\section*{Notes: how stiff must the voltage bias be?}

I model a Mo/Au transition-edge sensor at $T=0.1$~K as one heat capacity $C$ joined to a fixed bath by a differential conductance $G$, with $\tau=C/G$. Its resistance $R$ depends on $T$ alone, and the circuit has no inductance. The bias power is $P=I^2R=IV$, and
\begin{equation}
\mathcal L=\frac{\alpha P}{GT},\qquad \alpha=\frac{d\ln R}{d\ln T}>0 .
\end{equation}
Small signals vary as $e^{\mathrm i\omega t}$, and noise densities are one-sided. For ideal voltage bias the current responsivity and the Johnson part of the noise-equivalent power are
\begin{equation}
S_0=-\frac1V\,\frac{\mathcal L}{1+\mathcal L+\mathrm i\omega\tau},\qquad
\mathrm{NEP}_0^2=\frac{4k_BTP}{\mathcal L^2}\,(1+\omega^2\tau^2).
\end{equation}

\subsection*{Where the assumption enters}

Ideal bias sets $\delta V=0$ across the film, so that $\delta P=V\,\delta I$. I now put a load $R_L=rR$ at temperature $T_L$ in series with the source, and readjust the source to keep $T$, $P$ and $R$ fixed. The film and the load carry independent Johnson voltages $e$ and $e_L$, with densities $4k_BTR$ and $4k_BT_LR_L$. Since $I\,\delta R=(\mathcal LG/I)\,\delta T$, the loop gives
\begin{equation}
e+e_L=R(1+r)\,\delta I+\frac{\mathcal LG}{I}\,\delta T .
\end{equation}
The voltage across the film changes by $e_L-R_L\,\delta I$, so an absorbed signal power $p$ obeys
\begin{equation}
G(1+\mathrm i\omega\tau)\,\delta T=p+V(1-r)\,\delta I+I e_L .
\end{equation}

\subsection*{The correction}

With $e=e_L=0$, I eliminate $\delta T$:
\begin{equation}
S=-\frac1V\,\frac{\mathcal L}{(1+r)(1+\mathrm i\omega\tau)+\mathcal L(1-r)} .
\end{equation}
At $\omega=0$ this expands to
\begin{equation}
\frac{S}{S_0}=1+r\,\frac{\mathcal L-1}{\mathcal L+1}+O(r^2).
\end{equation}
The effective conductance is $G[1+\mathcal L(1-r)/(1+r)]$. For $r\to\infty$, which is current bias, it becomes $G(1-\mathcal L)$ and vanishes at $\mathcal L=1$, the threshold of runaway.

For the noise I ask which $p$ cancels $\delta I$. Setting $\delta I=0$ gives
\begin{equation}
p=\frac{I(1+\mathrm i\omega\tau)}{\mathcal L}\,e+I\left(\frac{1+\mathrm i\omega\tau}{\mathcal L}-1\right)e_L ,
\end{equation}
and therefore
\begin{equation}
\mathrm{NEP}^2=\frac{4k_BTP}{\mathcal L^2}\left\{1+\omega^2\tau^2+r\,\frac{T_L}{T}\left[(\mathcal L-1)^2+\omega^2\tau^2\right]\right\}.
\end{equation}
The film's own term does not contain $r$. The load adds a term linear in $r$, but multiplied by $(\mathcal L-1)^2$ at $\omega=0$. The currents show why: to lowest order in $r$, feedback reduces the film's noise current to $e/[R(1+\mathcal L)]$, while the load's is $(1-\mathcal L)e_L/[R(1+\mathcal L)]$.

\subsection*{Size in the model sensor}

I assume $\alpha=80$, $P=2.5 \times 10^{-12}$~W, $G=10^{-10}$~W/K, $r=0.02$ and $T_L=0.1$~K. Then $\mathcal L=20.0$. At $\omega=0$ the first-order change in responsivity is 1.8\%, but $\mathrm{NEP}^2$ grows by a factor of 8.22. The Johnson NEP rises from 0.186 to 0.533~aW/$\sqrt{\mathrm{Hz}}$.

For the load term to stay below the film term at $\omega=0$, I need
\begin{equation}
r<\frac{T}{T_L(\mathcal L-1)^2}=0.00277 .
\end{equation}
In this model $R_L\ll R$ is therefore not enough to justify $\mathrm{NEP}_0$; the condition is $r(T_L/T)(\mathcal L-1)^2\ll1$.

The Johnson $\mathrm{NEP}^2$ responds far more strongly to the load than the responsivity does: the plot shows both at $\omega=0$, relative to ideal voltage bias, as $r$ varies with $\mathcal L=20.0$, $T=0.1$~K and $T_L=0.1$~K held fixed. At the marked $r=0.00277$ the load has already doubled $\mathrm{NEP}^2$, while $S/S_0$ is still close to 1.

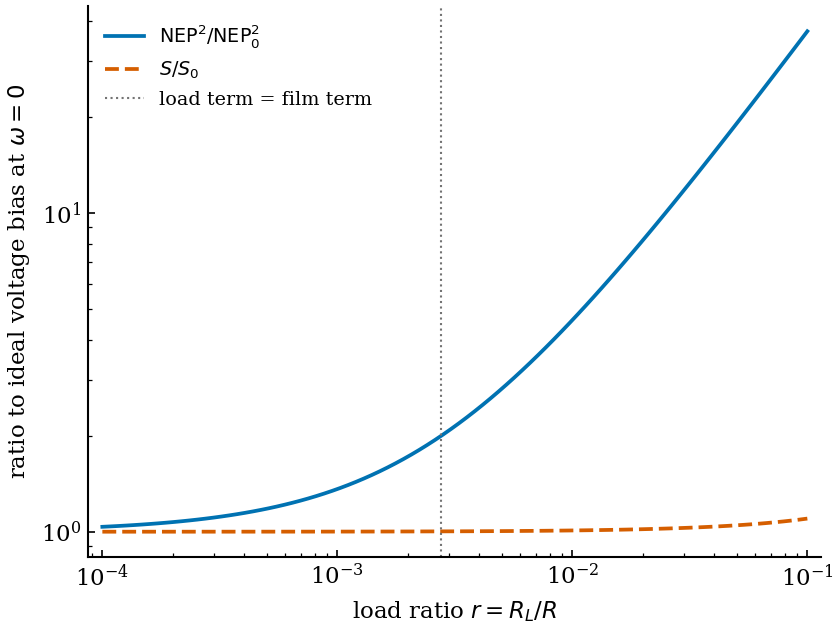

